\section{Saturation current and channel resistance of a MOSFET cell}

The channel of a power MOSFET sets two quantities: a resistance in normal conduction, and a current limit when the load is shorted and the bus voltage stands across the device. For a long-channel square-law cell their product, each referred to the active area, is half the gate overdrive. The derivation starts from the charge in the inversion layer.

\subsection{Conventions and premises}

The device is an $n$-channel MOSFET made of identical cells in parallel. Its active area is $A$ and its total channel width, summed over all cells, is $W$. The width density is
\begin{equation}
w=\frac{W}{A}.
\label{eq:w}
\end{equation}
For stripe cells of pitch $s$ and stripe length $Z$, with one channel on each side of the stripe, a cell has area $sZ$ and channel width $2Z$, so that $w=2/s$.

The coordinate $y$ runs along the channel from the source end, $y=0$, to the drain end, $y=L$. The electron quasi-Fermi potential $V(y)$ is measured from the source, with $V(0)=0$ and $V(L)=V_{\mathrm{ch}}\ge 0$. Thus $V_{\mathrm{ch}}$ is the voltage across the channel alone; the JFET region, the drift region and the substrate lie between the drain end of the channel and the drain terminal. The gate voltage $V_G$ is measured from the source, and the current $I$ is positive when it enters the drain terminal. The overdrive is
\begin{equation}
V_{\mathrm{ov}}=V_G-V_T>0 .
\end{equation}

The premises are as follows.
\begin{enumerate}
\item The magnitude of the mobile charge per unit channel area is
\begin{equation}
Q(V)=
\begin{cases}
C_{\mathrm{ox}}\,(V_{\mathrm{ov}}-V), & V\le V_{\mathrm{ov}},\\
0, & V>V_{\mathrm{ov}},
\end{cases}
\label{eq:charge}
\end{equation}
where $C_{\mathrm{ox}}$ is the oxide capacitance per unit area and $V_T$ does not depend on $y$.
\item The mobility $\mu$ is constant along the channel and independent of the lateral field.
\item The state is steady, and no current enters or leaves the channel between its ends.
\item The channel is long: when $V_{\mathrm{ch}}>V_{\mathrm{ov}}$, the excess voltage drops in a region of zero length at $y=L$, so that the conducting length stays $L$.
\item The voltage drop between the source terminal and $y=0$ is zero.
\item The resistance and the saturation current are taken at the same gate voltage and the same temperature, hence with the same $\mu$, $C_{\mathrm{ox}}$ and $V_T$.
\end{enumerate}

\subsection{The current of the channel}

The electron current density along $y$ is $-q\mu n\,dV/dy$, where $q$ is the elementary charge and $n$ the electron density. This form contains both drift and diffusion, because $V$ is the quasi-Fermi potential. Integration over the depth of the layer turns $qn$ into $Q$, and multiplication by the width gives the current. The minus sign means that conventional current flows from drain to source, which is the positive sense of $I$. Therefore
\begin{equation}
I=W\mu\,Q(V)\,\frac{dV}{dy}.
\label{eq:local}
\end{equation}

By premise 3, $I$ does not depend on $y$. For $V_{\mathrm{ch}}\le V_{\mathrm{ov}}$, integration from source to drain end gives
\begin{equation}
IL=W\mu\int_0^{V_{\mathrm{ch}}}Q(V)\,dV
=W\mu C_{\mathrm{ox}}\int_0^{V_{\mathrm{ch}}}(V_{\mathrm{ov}}-V)\,dV ,
\end{equation}
and hence
\begin{equation}
I=\frac{W\mu C_{\mathrm{ox}}}{L}
\left(V_{\mathrm{ov}}V_{\mathrm{ch}}-\frac{V_{\mathrm{ch}}^2}{2}\right),
\qquad 0\le V_{\mathrm{ch}}\le V_{\mathrm{ov}} .
\label{eq:triode}
\end{equation}

At $V_{\mathrm{ch}}=V_{\mathrm{ov}}$ the mobile charge at the drain end reaches zero. For a larger $V_{\mathrm{ch}}$, premise 4 leaves the length $L$ and the voltage $V_{\mathrm{ov}}$ across the conducting part unchanged. The current then keeps the value
\begin{equation}
I_{\mathrm{sat}}=\frac{W\mu C_{\mathrm{ox}}}{2L}\,V_{\mathrm{ov}}^2,
\qquad V_{\mathrm{ch}}\ge V_{\mathrm{ov}} .
\label{eq:isat}
\end{equation}

The potential profile confirms that this solution is consistent. Integrating Eq.~\eqref{eq:local} from the source to a general point $y$, with $I=I_{\mathrm{sat}}$, gives
\begin{equation}
V_{\mathrm{ov}}V-\frac{V^2}{2}=\frac{V_{\mathrm{ov}}^2}{2}\,\frac{y}{L}.
\end{equation}
The root that vanishes at $y=0$ is
\begin{equation}
V(y)=V_{\mathrm{ov}}\left(1-\sqrt{1-\frac{y}{L}}\right).
\label{eq:profile}
\end{equation}
It rises to $V_{\mathrm{ov}}$ at $y=L$. The charge falls as $\sqrt{1-y/L}$ while the gradient $dV/dy$ grows as $1/\sqrt{1-y/L}$, so their product is the same at every $y<L$, as current continuity requires.

\subsection{The product}

The low-bias channel resistance is the inverse slope of Eq.~\eqref{eq:triode} at the origin. Since
\begin{equation}
\frac{dI}{dV_{\mathrm{ch}}}
=\frac{W\mu C_{\mathrm{ox}}}{L}\,(V_{\mathrm{ov}}-V_{\mathrm{ch}}),
\end{equation}
setting $V_{\mathrm{ch}}=0$ gives
\begin{equation}
R_{\mathrm{ch}}=\frac{L}{W\mu C_{\mathrm{ox}}V_{\mathrm{ov}}} .
\end{equation}

The cells are in parallel, so a larger area lowers the resistance in inverse proportion. The specific resistance is therefore $R_{\mathrm{ch,sp}}=R_{\mathrm{ch}}A$, while the saturation current density is $J_{\mathrm{sat}}=I_{\mathrm{sat}}/A$. With the cell parameter
\begin{equation}
\beta=\frac{w\mu C_{\mathrm{ox}}}{L},
\label{eq:beta}
\end{equation}
these two quantities are
\begin{equation}
R_{\mathrm{ch,sp}}=\frac{1}{\beta V_{\mathrm{ov}}},
\qquad
J_{\mathrm{sat}}=\frac{\beta V_{\mathrm{ov}}^2}{2}.
\label{eq:pair}
\end{equation}
Multiplication removes $\beta$:
\begin{equation}
\boxed{\;J_{\mathrm{sat}}\,R_{\mathrm{ch,sp}}
=\frac{V_{\mathrm{ov}}}{2}=\frac{V_G-V_T}{2}\;}
\label{eq:main}
\end{equation}

Mobility, channel length, oxide capacitance and width density enter through $\beta$ and cancel together. The cell pitch cancels as part of $w$. The oxide capacitance cancels at given $V_T$; if a change of the oxide also shifts $V_T$, that shift remains in the overdrive.

\subsection{What the factor one half contains}

The factor can be traced to the way the sheet conductance depends on overdrive. Let the mobility now depend on the local overdrive $u=V_{\mathrm{ov}}-V$, and write the sheet conductance as $g(u)=\mu(u)C_{\mathrm{ox}}u$ for $u>0$. Let $g$ be positive and continuous there, tend to zero as $u\to0$, and vanish for $u\le0$. The other premises are kept. Equation~\eqref{eq:local} becomes $I=W g(V_{\mathrm{ov}}-V)\,dV/dy$. Integration up to $V=V_{\mathrm{ov}}$, with $u$ as the variable, gives
\begin{equation}
I_{\mathrm{sat}}=\frac{W}{L}\int_0^{V_{\mathrm{ov}}}g(u)\,du,
\qquad
\frac{1}{R_{\mathrm{ch}}}=\frac{W}{L}\,g(V_{\mathrm{ov}}),
\end{equation}
so that
\begin{equation}
J_{\mathrm{sat}}R_{\mathrm{ch,sp}}
=\frac{1}{g(V_{\mathrm{ov}})}\int_0^{V_{\mathrm{ov}}}g(u)\,du .
\label{eq:general}
\end{equation}
A constant factor in $g$ cancels, but its shape remains. For a mobility proportional to $u^{p}$ with $p>-1$, the conductance is proportional to $u^{p+1}$ and
\begin{equation}
J_{\mathrm{sat}}R_{\mathrm{ch,sp}}=\frac{V_{\mathrm{ov}}}{p+2}.
\label{eq:power}
\end{equation}
Constant mobility, $p=0$, returns Eq.~\eqref{eq:main}. A mobility that rises with overdrive, $p>0$, makes the product smaller than $V_{\mathrm{ov}}/2$; one that falls, $-1<p<0$, makes it larger. The magnitude of the mobility thus cancels, whereas its dependence on overdrive does not. The rest of the section returns to constant mobility.

\subsection{Consequences for cell design}

Equation~\eqref{eq:main} separates three kinds of design change.

\emph{Fixed overdrive.} A change of pitch, channel length or mobility moves the cell along the hyperbola $J_{\mathrm{sat}}=V_{\mathrm{ov}}/(2R_{\mathrm{ch,sp}})$. Halving the channel resistance doubles the saturation current. If the short-circuit requirement sets a ceiling $J_{\max}$ on $J_{\mathrm{sat}}$, the channel resistance has the lower bound
\begin{equation}
R_{\mathrm{ch,sp}}\ge\frac{V_{\mathrm{ov}}}{2J_{\max}} .
\end{equation}

\emph{Fixed cell.} When the gate voltage alone changes, $\beta$ is constant. Elimination of $V_{\mathrm{ov}}$ from Eq.~\eqref{eq:pair} gives
\begin{equation}
J_{\mathrm{sat}}=\frac{1}{2\beta R_{\mathrm{ch,sp}}^2}.
\end{equation}

\emph{Fixed channel resistance.} Here $J_{\mathrm{sat}}$ is proportional to $V_{\mathrm{ov}}$. A lower overdrive reduces the short-circuit current without raising the channel resistance, provided that $\beta$ is increased in proportion to $1/V_{\mathrm{ov}}$.

The other parts of the device add their own resistance. Let $R_{\mathrm{d,sp}}$ be the specific on-state resistance between the drain end of the channel and the drain terminal. The total low-bias value is then
\begin{equation}
R_{\mathrm{on,sp}}=R_{\mathrm{d,sp}}+\frac{V_{\mathrm{ov}}}{2J_{\mathrm{sat}}} .
\end{equation}
The trade-off therefore acts on the channel term, not on the whole on-resistance.

The channel voltage at a finite on-state current density $J_{\mathrm{on}}<J_{\mathrm{sat}}$ follows from the same model. Dividing Eq.~\eqref{eq:triode} by Eq.~\eqref{eq:isat} gives
\begin{equation}
\frac{J_{\mathrm{on}}}{J_{\mathrm{sat}}}
=\frac{2V_{\mathrm{ch}}}{V_{\mathrm{ov}}}
-\left(\frac{V_{\mathrm{ch}}}{V_{\mathrm{ov}}}\right)^2 .
\end{equation}
The root below $V_{\mathrm{ov}}$ is
\begin{equation}
V_{\mathrm{ch}}=V_{\mathrm{ov}}
\left(1-\sqrt{1-\frac{J_{\mathrm{on}}}{J_{\mathrm{sat}}}}\right).
\label{eq:drop}
\end{equation}
At a given overdrive, the channel drop is thus determined by the ratio of operating to saturation current. To first order in this ratio it equals $V_{\mathrm{ov}}J_{\mathrm{on}}/(2J_{\mathrm{sat}})=J_{\mathrm{on}}R_{\mathrm{ch,sp}}$, in agreement with Eq.~\eqref{eq:main}.

\subsection{Numerical illustration: a load short in a traction inverter}

Consider a model of a planar SiC MOSFET rated at 3.3~kV. The inverter bus is at 1800~V and the gate is driven to 18~V. The model has stripe cells with an assumed pitch of 12~$\mu$m and two channels per cell. Its other assumed parameters are a channel length of 800~nm, a channel mobility of 20~cm$^2$\,V$^{-1}$\,s$^{-1}$, an oxide thickness of 50~nm, a relative oxide permittivity $\varepsilon_{\mathrm{ox}}$ of 3.9, and a threshold voltage of 4~V. The results belong to this model cell.

The overdrive is 14~V. With $C_{\mathrm{ox}}=\varepsilon_{\mathrm{ox}}\varepsilon_0/t_{\mathrm{ox}}$, where $t_{\mathrm{ox}}$ is the oxide thickness and $\varepsilon_0$ the vacuum permittivity, and with $w=2/s$, Eq.~\eqref{eq:beta} gives $\beta=$~28.8~A\,V$^{-2}$\,cm$^{-2}$. From Eq.~\eqref{eq:pair},
\begin{itemize}
\item the specific channel resistance is 2.48~m$\Omega$\,cm$^2$;
\item the saturation current density is 2820~A\,cm$^{-2}$.
\end{itemize}
Their product is 7~V, half the overdrive.

In normal conduction at 100~A\,cm$^{-2}$, Eq.~\eqref{eq:drop} gives a channel drop of 0.250~V. The low-bias estimate $J_{\mathrm{on}}R_{\mathrm{ch,sp}}$ is 0.248~V.

During the load short, take the full bus voltage to stand across the device and the voltage at the drain end of the channel to be at least $V_{\mathrm{ov}}$, with the rest dropped in the JFET and drift regions. The channel is then saturated. With the temperature held at its initial value, the dissipated power per unit active area is
\begin{equation}
P=J_{\mathrm{sat}}V_{\mathrm{bus}}
=\frac{V_{\mathrm{ov}}V_{\mathrm{bus}}}{2R_{\mathrm{ch,sp}}} ,
\end{equation}
which is 5.08 × 10⁶~W\,cm$^{-2}$. Each microsecond of the short deposits 5.08~J\,cm$^{-2}$.

Now let the gate drive be reduced to 15~V and the cell be redesigned for the same channel resistance, with $V_T$ unchanged. The overdrive becomes 11~V. The required increase of $\beta$ can be obtained from the pitch alone, which must shrink to 9.43~$\mu$m. The saturation current density falls to 2220~A\,cm$^{-2}$, a reduction of 21.4\,\%. At the same bus voltage, the initial short-circuit power density falls by the same fraction, while the low-bias channel resistance is unchanged.

This redesign at fixed channel resistance is a step down the vertical line in the figure, from the hyperbola for a gate voltage of 18~V to that for 15~V. The figure shows $J_{\mathrm{sat}}$ against $R_{\mathrm{ch,sp}}$ at $V_T=$~4~V, with a third curve for the original cell, whose $\beta$ is held fixed while the gate voltage varies. Along that curve the same reduction of the gate voltage lowers the saturation current further, but it also raises the channel resistance.

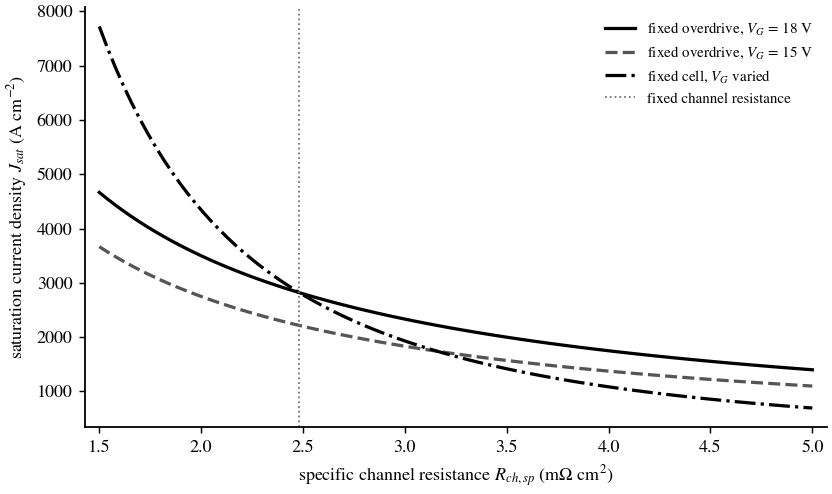

